# Remark on the claim that neighbour distances sharpen on warming

The manuscript treats vibrations of a simple cubic harmonic lattice, with nearest-neighbour springs that resist motion equally in all directions. From its figure the authors conclude that two adjacent atoms keep a better-defined distance at 300 K than at zero temperature. The figure doesn't establish this, and one further quantity would settle the matter.

Two variances are involved, and experiments reach them by different routes. The one-atom variance $\langle u^2\rangle$ is the mean square displacement of an atom from its site along one axis. It weakens Bragg peaks and is obtained from their intensities. The pair variance $B_3(r)$ is the mean square change in the separation of two atoms $r$ spacings apart, along the same axis. For near neighbours, X-ray absorption fine structure measures it through the damping of the oscillations. The figure shows the second divided by the first.

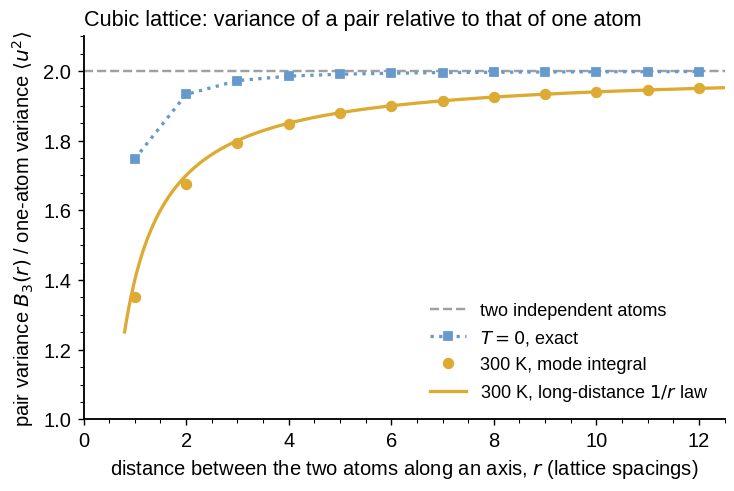

At $r=1$ the yellow point lies well below the blue square. What follows is a statement about correlation: at 300 K a larger share of each atom's motion is common to both neighbours and cancels from their separation. The cause is sound. Heat favours the low-frequency, long waves more strongly than zero-point motion does, and a long wave carries neighbours along together.

A sharper distance, however, requires a smaller $B_3$, and each series has been divided by the $\langle u^2\rangle$ of its own temperature. Writing $R$ for the plotted ratio,

$$\frac{B_3(300\ \text{K})}{B_3(0)}=\frac{R(300\ \text{K})}{R(0)}\times\frac{\langle u^2\rangle_{300\ \text{K}}}{\langle u^2\rangle_0}.$$

The figure supplies only the first factor. It does set a useful threshold: divide the height of the leftmost blue square by that of the yellow point below it, reading from zero and not from the bottom of the frame. The result is about 1.3. The authors' conclusion holds only if the one-atom variance grows by less than this factor between the two temperatures.

The missing factor can be calculated from the model's parameters, an atomic mass of 50 u and a spring constant of 20 N/m. At 300 K, $\langle u^2\rangle=0.00550$ Å². At zero temperature, averaging $\hbar/2m\omega$ over all modes of frequency $\omega$, with $m$ the atomic mass, gives 0.00186 Å². The growth is a factor of 2.96, far above the threshold. The nearest-neighbour variance therefore rises by about $2.96/1.3\approx2.3$. The distance becomes less sharp, although the two atoms move more nearly in step.

The same comparison at the right-hand edge gives a result that the authors may wish to use. There the two series have almost met, so the threshold is close to 1 and the pair variance grows nearly as much as $\langle u^2\rangle$ itself, by about 2.9 at $r=12$. Warming thus broadens distant pairs by a larger factor than adjacent ones. This contrast is the trace that correlated motion leaves in absolute widths.

I ask for the following:

1. **Absolute values.** Give $\langle u^2\rangle$ at both temperatures beside the figure, or add a panel with $B_3$ in Å².
2. **For any claim about a real crystal, both measurements on the same material.** Bragg intensities and absorption fine structure should be recorded at 300 K and at a temperature low enough that the variances have stopped changing. Static disorder must be separated from vibration, since it can enter both quantities, and not necessarily in the ratio drawn here. The threshold of 1.3 belongs to this model; a crystal whose bonds resist stretching more than sideways motion will have its own.
3. **A revised conclusion.** "Neighbours move more nearly in step at 300 K than at zero temperature" is supported by the figure as it stands. "Their distance is better defined" should be withdrawn, because the model's own $\langle u^2\rangle$ contradicts it.